# Shockley criterion for a dangling-hybrid state on an alternating chain

## Statement

**Model.** Atoms $j=1,2,3,\dots$ form a semi-infinite chain, numbered from the surface inward. Each atom carries two hybrid orbitals: $|a_j\rangle$ points toward the surface and $|b_j\rangle$ points into the chain. The hybrids are orthonormal and have the same energy $\varepsilon_h$, which is taken as the zero of energy. The two hybrids of one atom are coupled by $V_1$, and two hybrids that face each other across a bond are coupled by $V_2$. Both couplings are real, nonzero matrix elements, taken with their signs, and all other couplings are zero. With spin omitted, the one-electron Hamiltonian is

$$H=\sum_{j\ge1}\Big[V_1\big(|a_j\rangle\langle b_j|+|b_j\rangle\langle a_j|\big)+V_2\big(|b_j\rangle\langle a_{j+1}|+|a_{j+1}\rangle\langle b_j|\big)\Big].\tag{1}$$

The same sum over all integers $j$ defines the infinite chain $H_0$. The chain (1) is the half that remains when the $V_2$ bond between $b_0$ and $a_1$ is cut and no other matrix element changes. The orbital $a_1$ is the dangling hybrid. A bound state is a normalisable eigenstate $|\psi\rangle$ of $H$. Its amplitudes are written $\alpha_j=\langle a_j|\psi\rangle$ and $\beta_j=\langle b_j|\psi\rangle$, and the ratio of the couplings is $r=V_1/V_2$.

**Bands.** The infinite chain has two bands, which cover the energies

$$\big||V_2|-|V_1|\big|\le|E|\le|V_1|+|V_2|.\tag{2}$$

They are separated by a gap $E_g=2\big||V_2|-|V_1|\big|$ centred on the hybrid energy.

**Criterion.** The cut chain has a bound state if and only if

$$|V_2|>|V_1|.\tag{3}$$

When (3) holds there is a single bound state. It lies at midgap, at the hybrid energy $E=0$, and up to an overall phase its amplitudes are

$$\alpha_j=\sqrt{1-r^2}\,\left(-\frac{V_1}{V_2}\right)^{j-1},\qquad \beta_j=0.\tag{4}$$

The state is confined to the outward-pointing hybrids, and its amplitude changes by the factor $-V_1/V_2$ per atom inward.

## Consequences of the statement

By (4), the weight of the state on the dangling hybrid is $Z=1-r^2$. Summing the geometric series gives the weight on the first $N$ atoms, $1-r^{2N}$. The modulus of the amplitude falls as $e^{-(j-1)/\xi}$. The decay length $\xi$ and the mean depth $\bar d$, both counted in atoms, are

$$\xi=\frac{1}{\ln|V_2/V_1|},\qquad \bar d=\sum_{j\ge1}(j-1)\,\alpha_j^2=\frac{r^2}{1-r^2}.\tag{5}$$

Under (3), $|r|=1-E_g/(2|V_2|)$. As the gap closes at fixed $V_2$, the weight $Z$ therefore tends to zero and both lengths diverge.

The bands (2) are unchanged when $V_1$ and $V_2$ are interchanged, whereas (3) is reversed. The band energies alone thus do not decide whether the state exists. Cutting a $V_1$ coupling instead of a $V_2$ bond produces the chain (1) with the two couplings interchanged. Of the two ways of cutting a chain with a gap, the one that severs the stronger coupling leaves a bound state and the other leaves none.

### A model chain for the ideal Si(111) dangling bond

The surface is taken to be the (111) cut that severs one bond of each surface atom, the bond along the surface normal. The model represents the hybrid left by this bond by $a_1$, replaces the back-bond hybrids of the atom by the single orbital $b_1$, and continues inward according to (1).

The gap of the chain is set equal to the fundamental gap of silicon, $E_g=$ 1.12 eV at 300 K (compiled value, Wing 2021). The bond coupling is an assumed parameter, $V_2=$ −2.5 eV. It is also assumed that $V_1$ is negative and is the weaker coupling. Then $V_1=V_2+E_g/2=$ −1.94 eV, and the results that follow are those of this model chain.

The bound state lies 0.56 eV above the top of the lower band. Its amplitude changes by the factor −0.776 per atom, its decay length is 3.94 atoms and its mean depth is 1.51 atoms. Equation (4) gives the following distribution.

| Atom $j$ | Amplitude $\alpha_j$ | Weight $\alpha_j^2$ | Weight on atoms 1 to $j$ |
|---|---|---|---|
| 1 | 0.631 | 0.398 | 0.398 |
| 2 | -0.489 | 0.240 | 0.637 |
| 3 | 0.380 | 0.144 | 0.782 |
| 4 | -0.295 | 0.087 | 0.869 |
| 5 | 0.229 | 0.052 | 0.921 |

A finite chain of 30 atoms with these couplings has a dangling hybrid at each end. Its diagonalisation gives two levels in the gap, at ±0.49 meV, with a combined weight of 0.398 on $a_1$, in agreement with $Z$. With the couplings interchanged, the levels nearest to the hybrid energy are at ±0.595 eV, outside the gap.

## First derivation: transfer matrix

This route solves the Schrödinger equation from the surface inward at an arbitrary energy and then selects the solutions that can be normalised.

### Recursion

Since $H$ is Hermitian, its eigenvalues $E$ are real. Projecting $H|\psi\rangle=E|\psi\rangle$ on $\langle a_j|$ and on $\langle b_j|$ gives

$$E\alpha_j=V_1\beta_j+V_2\beta_{j-1},\qquad E\beta_j=V_1\alpha_j+V_2\alpha_{j+1}.\tag{6}$$

These equations hold for all $j\ge1$ if the missing bond is expressed by the boundary condition $\beta_0=0$. The first equation gives $\beta_j$, and inserting it in the second gives $\alpha_{j+1}$:

$$\beta_j=\frac{E}{V_1}\alpha_j-\frac{V_2}{V_1}\beta_{j-1},\qquad \alpha_{j+1}=\frac{E^2-V_1^2}{V_1V_2}\alpha_j-\frac{E}{V_1}\beta_{j-1}.$$

In terms of the column vector $u_j=(\alpha_j,\beta_{j-1})^{\mathsf T}$, this reads

$$u_{j+1}=T\,u_j,\qquad T=\begin{pmatrix}\dfrac{E^2-V_1^2}{V_1V_2}&-\dfrac{E}{V_1}\\[2ex]\dfrac{E}{V_1}&-\dfrac{V_2}{V_1}\end{pmatrix}.\tag{7}$$

The boundary condition fixes the starting vector, $u_1=\alpha_1(1,0)^{\mathsf T}$. If $\alpha_1=0$, all amplitudes vanish. Hence $\alpha_1\ne0$, and at each energy there is one solution up to a constant factor, so a bound state cannot be degenerate. The squared norm of the solution is $\sum_{j\ge1}\|u_j\|^2$. Its convergence requires that $T^nu_1\to0$ as $n\to\infty$.

### Eigenvalues of the transfer matrix

The determinant and the trace of $T$ are

$$\det T=-\frac{E^2-V_1^2}{V_1^2}+\frac{E^2}{V_1^2}=1,\qquad t=\operatorname{tr}T=\frac{E^2-V_1^2-V_2^2}{V_1V_2}.\tag{8}$$

The eigenvalues are therefore a pair $\mu$, $1/\mu$ with $\mu+1/\mu=t$. For $|t|\le2$ they have modulus one, and an eigenvector of $T$ generates a solution that is bounded along the whole infinite chain. For $|t|>2$ they are real with different moduli, and every nonzero solution on the infinite chain grows in at least one direction. The bands, which are the energies with bounded solutions, are thus given by $|t|\le2$. This inequality is $|E^2-V_1^2-V_2^2|\le2|V_1V_2|$, or

$$(|V_2|-|V_1|)^2\le E^2\le(|V_2|+|V_1|)^2,$$

which is (2).

### Selection of the normalisable solution

Three cases cover all real energies.

**Inside a band, $|t|<2$.** The eigenvalues are distinct and have modulus one. The components of $u_1$ along the two eigenvectors keep their moduli under repeated application of $T$. The vector $T^nu_1$ does not tend to zero, and there is no bound state.

**At $|t|=2$.** The eigenvalue $\mu=\pm1$ is double. Write $T=\mu(1+K)$; the Cayley–Hamilton theorem then gives $K^2=0$. It follows that $T^nu_1=\mu^n(u_1+nKu_1)$. The norm of this vector is constant if $Ku_1=0$ and grows without bound otherwise, so again there is no bound state.

**Outside the bands, $|t|>2$.** One eigenvalue has modulus below one and the other has modulus above one. The solution decays if and only if $u_1$ has no component along the growing eigenvector. The starting vector must then itself be the eigenvector that belongs to the smaller eigenvalue. From (7),

$$T\begin{pmatrix}1\\0\end{pmatrix}=\begin{pmatrix}(E^2-V_1^2)/(V_1V_2)\\E/V_1\end{pmatrix}.$$

This is parallel to $(1,0)^{\mathsf T}$ if and only if $E=0$. Every other energy in the gap is thereby excluded, as are the energies above and below both bands. At $E=0$ the transfer matrix is diagonal,

$$T=\begin{pmatrix}-V_1/V_2&0\\0&-V_2/V_1\end{pmatrix},\tag{9}$$

and the starting vector belongs to the eigenvalue $-V_1/V_2$. This eigenvalue has modulus below one if and only if $|V_2|>|V_1|$, which is the criterion (3).

### Amplitudes

Repeated application of (9) to $u_1$ gives $\alpha_j=\alpha_1(-r)^{j-1}$ and $\beta_j=0$. For $|r|<1$ the normalisation condition is

$$1=|\alpha_1|^2\sum_{j\ge1}r^{2(j-1)}=\frac{|\alpha_1|^2}{1-r^2}.$$

Choosing $\alpha_1$ real and positive gives (4). For $|r|=1$ the amplitudes have constant modulus, and for $|r|>1$ they grow inward; in both cases the sum diverges. This completes the first proof.

## Second derivation: Green function of the cut chain

This route builds the resolvent of the infinite chain from Bloch states, makes the cut algebraically, and obtains the bound states from the singularities of the resulting Green function.

### Bloch states and resolvent of the infinite chain

Let $k\in(-\pi,\pi]$ be the phase advance per atom. On Bloch states with amplitudes $(\alpha_j,\beta_j)=(A,B)\,e^{ikj}$, the Hamiltonian $H_0$ acts as the matrix

$$h(k)=\begin{pmatrix}0&f^*\\f&0\end{pmatrix},\qquad f(k)=V_1+V_2e^{ik}.\tag{10}$$

Its eigenvalues are $\pm|f|$, with $|f|^2=V_1^2+V_2^2+2V_1V_2\cos k$. As $\cos k$ runs from $-1$ to $1$, they sweep out the bands (2).

For a complex energy $z$ with $\operatorname{Im}z\ne0$, define $G_0=(z-H_0)^{-1}$, and write its matrix elements as $G_0(m,n)$. In the Bloch basis,

$$(z-h)^{-1}=\frac{1}{z^2-|f|^2}\begin{pmatrix}z&f^*\\f&z\end{pmatrix}.$$

Transforming back to the hybrids gives

$$G_0(a_j,a_l)=G_0(b_j,b_l)=zI_{j-l},\qquad G_0(b_j,a_l)=G_0(a_l,b_j)=V_1I_{j-l}+V_2I_{j-l+1},\tag{11}$$

where

$$I_m=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\frac{e^{ikm}}{z^2-|f(k)|^2}=I_{-m}.$$

To evaluate the integral, define $\lambda(z)$ by

$$\lambda+\frac1\lambda=\frac{z^2-V_1^2-V_2^2}{V_1V_2},\qquad|\lambda|<1.\tag{12}$$

The two roots of this equation are reciprocal. A root $e^{ik}$ on the unit circle would give $z^2=|f(k)|^2$ and so make $z$ real. For nonreal $z$ one root therefore lies strictly inside the circle, and $\lambda$ is well defined.

With $w=e^{ik}$, the denominator of the integrand becomes $-V_1V_2(w-\lambda)(w-1/\lambda)/w$. The integral turns into one around the unit circle, which encloses the single pole $w=\lambda$:

$$I_m=-\frac{1}{V_1V_2}\oint\frac{dw}{2\pi i}\,\frac{w^{|m|}}{(w-\lambda)(w-1/\lambda)}=\frac{\lambda^{|m|}}{S},\qquad S=V_1V_2\left(\frac1\lambda-\lambda\right).\tag{13}$$

### Making the cut

Deleting the orbital $b_0$ separates the infinite chain into two uncoupled halves, and the half with $j\ge1$ is the chain (1). Its Green function $G=(z-H)^{-1}$ has the elements

$$G(m,n)=G_0(m,n)-\frac{G_0(m,b_0)\,G_0(b_0,n)}{G_0(b_0,b_0)}.\tag{14}$$

The denominator is $z/S$, which is nonzero for nonreal $z$. To prove (14), apply $z-H_0$ to the first index of the right-hand side. For $m\ne b_0$ the first term gives $\delta_{mn}$ and the second gives zero. The right-hand side also vanishes at $m=b_0$, so the couplings to $b_0$ contribute nothing and can be dropped from $H_0$. The expression thus inverts $z$ minus the Hamiltonian with $b_0$ deleted, as required.

For $j\ge1$, equations (11) and (13) give

$$G_0(a_j,a_1)=\frac{z\lambda^{j-1}}{S},\qquad G_0(a_j,b_0)=\frac{\lambda^{j-1}(V_2+V_1\lambda)}{S},$$

$$G_0(b_j,a_1)=\frac{\lambda^{j-1}(V_1+V_2\lambda)}{S},\qquad G_0(b_j,b_0)=\frac{z\lambda^{j}}{S}.$$

Inserting these in (14) yields

$$G(a_j,a_1)=\frac{\lambda^{j-1}}{zS}\Big[z^2-(V_2+V_1\lambda)^2\Big],\qquad G(b_j,a_1)=\frac{\lambda^{j-1}}{S}\,V_1(1-\lambda^2).$$

Equation (12) can be written in the factorised form $z^2=(V_2+V_1\lambda)(V_2+V_1/\lambda)$. The square bracket then equals $(V_2+V_1\lambda)\,V_1(1/\lambda-\lambda)$, and $S$ cancels from both elements:

$$G(a_j,a_1)=\frac{1+r\lambda}{z}\,\lambda^{j-1},\qquad G(b_j,a_1)=\frac{\lambda^j}{V_2}.\tag{15}$$

### Bound states from the Green function

The operator $H$ is bounded and self-adjoint. By the spectral theorem, the projector on its eigenspace at a real energy $E$ is

$$P_E=\lim_{\eta\to0^+}i\eta\,G(E+i\eta),\tag{16}$$

and this limit is zero when $E$ is not an eigenvalue.

The column (15) suffices to find every bound state. Order the hybrids as $a_1,b_1,a_2,b_2,\dots$. The vector $H^n|a_1\rangle$ reaches the hybrid in position $n+1$ with a nonzero coefficient, a product of couplings, and reaches none beyond it. These vectors therefore span the whole space. Since $P_EH^n|a_1\rangle=E^nP_E|a_1\rangle$, the eigenspace at $E$ is spanned by the one vector $P_E|a_1\rangle$. Thus $E$ is an eigenvalue if and only if $\langle a_1|P_E|a_1\rangle\ne0$, and each eigenvalue is nondegenerate.

Because $|\lambda|<1$, equation (15) gives the bound $|G(a_1,a_1)|\le(1+|r|)/|z|$. For any $E\ne0$, in a band or outside, this element stays finite as $\eta\to0$ and its limit in (16) vanishes. No bound state exists away from the hybrid energy.

At $E=0$ the factor $i\eta$ cancels the $1/z$ in (15), so that

$$\langle a_j|P_0|a_1\rangle=(1+r\lambda_0)\,\lambda_0^{\,j-1},\qquad\langle b_j|P_0|a_1\rangle=0,\tag{17}$$

where $\lambda_0$ is the limit of $\lambda$ as $z\to0$. At $z=0$, equation (12) reads $\lambda+1/\lambda=-r-1/r$, with the roots $-r$ and $-1/r$. The roots depend continuously on $z$, so $\lambda_0$ is the one of smaller modulus.

- If $|V_2|>|V_1|$, then $\lambda_0=-r$ and $1+r\lambda_0=1-r^2>0$. A bound state exists.
- If $|V_2|<|V_1|$, then $\lambda_0=-1/r$ and $1+r\lambda_0=0$. There is no bound state.
- If $|V_2|=|V_1|$, the two roots coincide and $1+r\lambda_0=1-r^2=0$. There is no bound state.

This is the criterion (3). In the first case $P_0=|\psi\rangle\langle\psi|$, and (17) becomes $\alpha_j\alpha_1^*=(1-r^2)(-r)^{j-1}$ and $\beta_j\alpha_1^*=0$. Setting $j=1$ gives $|\alpha_1|^2=1-r^2$, and choosing $\alpha_1$ positive gives (4). This completes the second proof.

### Weight left in the bands

Inside a band, $\lambda$ tends to $e^{\pm ik}$ with $0<k<\pi$. The local density of states on the dangling hybrid is nonnegative, and by (15) it is

$$\rho(E)=-\frac1\pi\operatorname{Im}G(a_1,a_1)\Big|_{z=E+i0}=\frac{|r|\sin k}{\pi|E|}=\frac{\sqrt{4V_1^2V_2^2-(E^2-V_1^2-V_2^2)^2}}{2\pi V_2^2\,|E|}.$$

For a chain with a gap, (13) also holds at $z=0$. Using $|dE/dk|=|V_1V_2|\sin k/|E|$ and $\sin^2k=(1-\cos2k)/2$, the weight in the two bands together is

$$W=\frac{2V_1^2}{\pi}\int_0^\pi\frac{\sin^2k}{|f|^2}\,dk=V_1^2\,(I_2-I_0)\Big|_{z=0}=-r\lambda_0.\tag{18}$$

Hence $W=r^2$ when (3) holds and $W=1$ when $|V_2|<|V_1|$. In both cases $W$ and the bound-state weight $1+r\lambda_0$ add up to one.

The weight of the bound state on the dangling hybrid is compared in the figure with the weight $W$ left in the bands, both as functions of $|r|$, the only parameter on which they depend. The bound-state weight falls as $1-r^2$ and reaches zero where the gap closes, at $|r|=1$; beyond this point the gap reopens, but the bands keep all the weight. The Si(111) model chain, marked at $|r|=$ 0.776, has the weight 0.398 in the bound state and 0.602 in the bands.

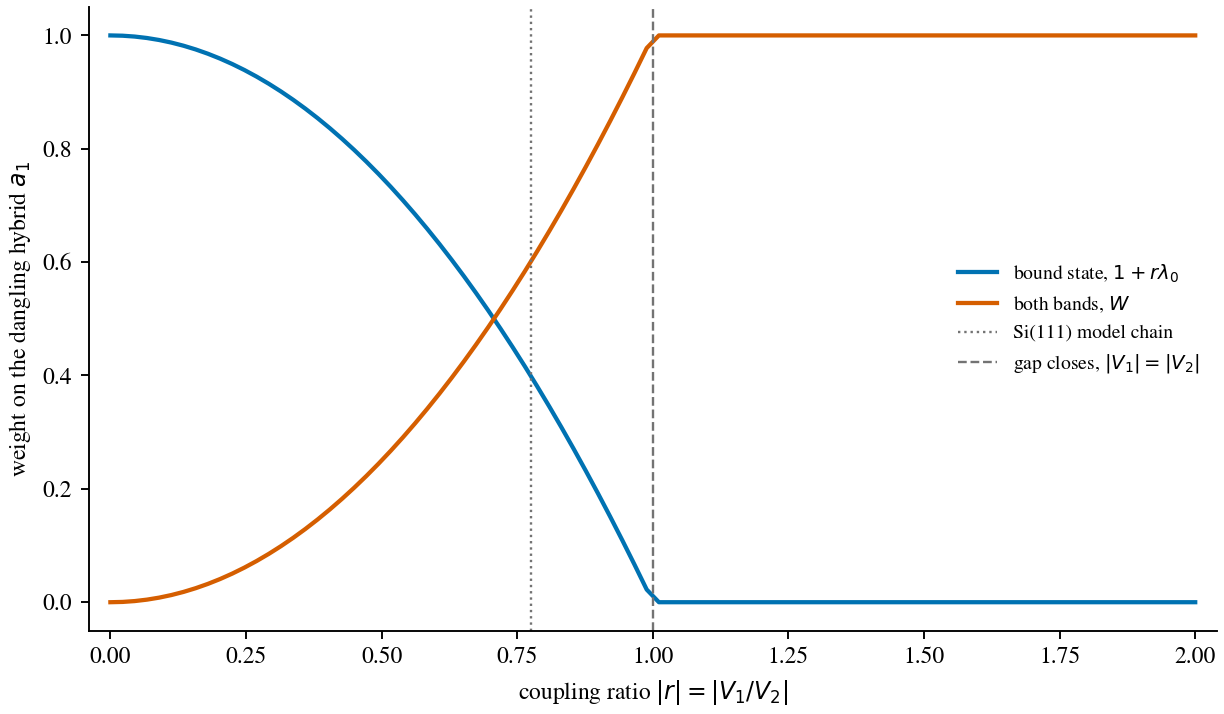

### The criterion as a crossing of band edges

Take both couplings negative, so that the gap edges lie at $k=\pi$, where $f=V_1-V_2$. By (10), the even combination of the two hybrids of an atom ($A=B$) has the energy $V_1-V_2$ there, and the odd combination ($A=-B$) has the energy $V_2-V_1$. In an isolated atom, $V_2=0$, the even level lies below the odd one. The two edges cross at $|V_2|=|V_1|$. The bound state therefore exists if and only if the order of the gap edges is the reverse of the order of the atomic levels.

## What each route assumes

**Premises shared by both.** The description is a one-electron one with two orthonormal hybrids per atom. Couplings connect neighbouring hybrids, are real and nonzero, and alternate between $V_1$ and $V_2$. All hybrids, including the dangling one, have the same energy. The cut removes one $V_2$ bond and leaves the other matrix elements unchanged, and the chain extends inward without end. These premises are the range of validity of (2) to (4).

**The transfer-matrix route.** The restriction to neighbouring hybrids makes the recursion (7) two-dimensional, and the nonzero couplings allow the divisions that lead to it. The surface enters as the boundary condition $\beta_0=0$, and a bound state is recognised by the convergence of its norm. The equality of the hybrid energies lets the same matrix $T$ act from the first atom onward and makes its lower left element vanish at $\varepsilon_h$. The route uses neither the completeness of Bloch states nor the spectral theorem.

Periodicity is used in this route to obtain the bands and to exclude other energies, but the solution at $E=0$ can be found without it. If the nonzero couplings $V_{1,j}$ and $V_{2,j}$ depend on the atom, the equations corresponding to (6) still give $\beta_j=0$ and $\alpha_{j+1}=-(V_{1,j}/V_{2,j})\,\alpha_j$. A bound state at the hybrid energy then exists if and only if

$$\sum_{n\ge1}\ \prod_{j=1}^{n}\left(\frac{V_{1,j}}{V_{2,j}}\right)^2<\infty,$$

which reduces to (3) for constant couplings.

**The Green-function route.** Translation invariance of the uncut chain and the completeness of its Bloch states are needed from the start, in (10) and (11). The surface enters as the deletion of one orbital. This separates the two halves because no coupling reaches past $b_0$, and (14) applies because the remaining matrix elements are those of the infinite chain. When (3) holds, the equality of the hybrid energies places the zero of $G_0(b_0,b_0)$, and with it the pole of (15), at $\varepsilon_h$. The route relies on the spectral theorem and on the nonzero couplings, which make every bound state visible on the dangling hybrid. It imposes no decay condition on a wave function: the normalisation comes from the projector (17), and the same Green function gives the band weight (18).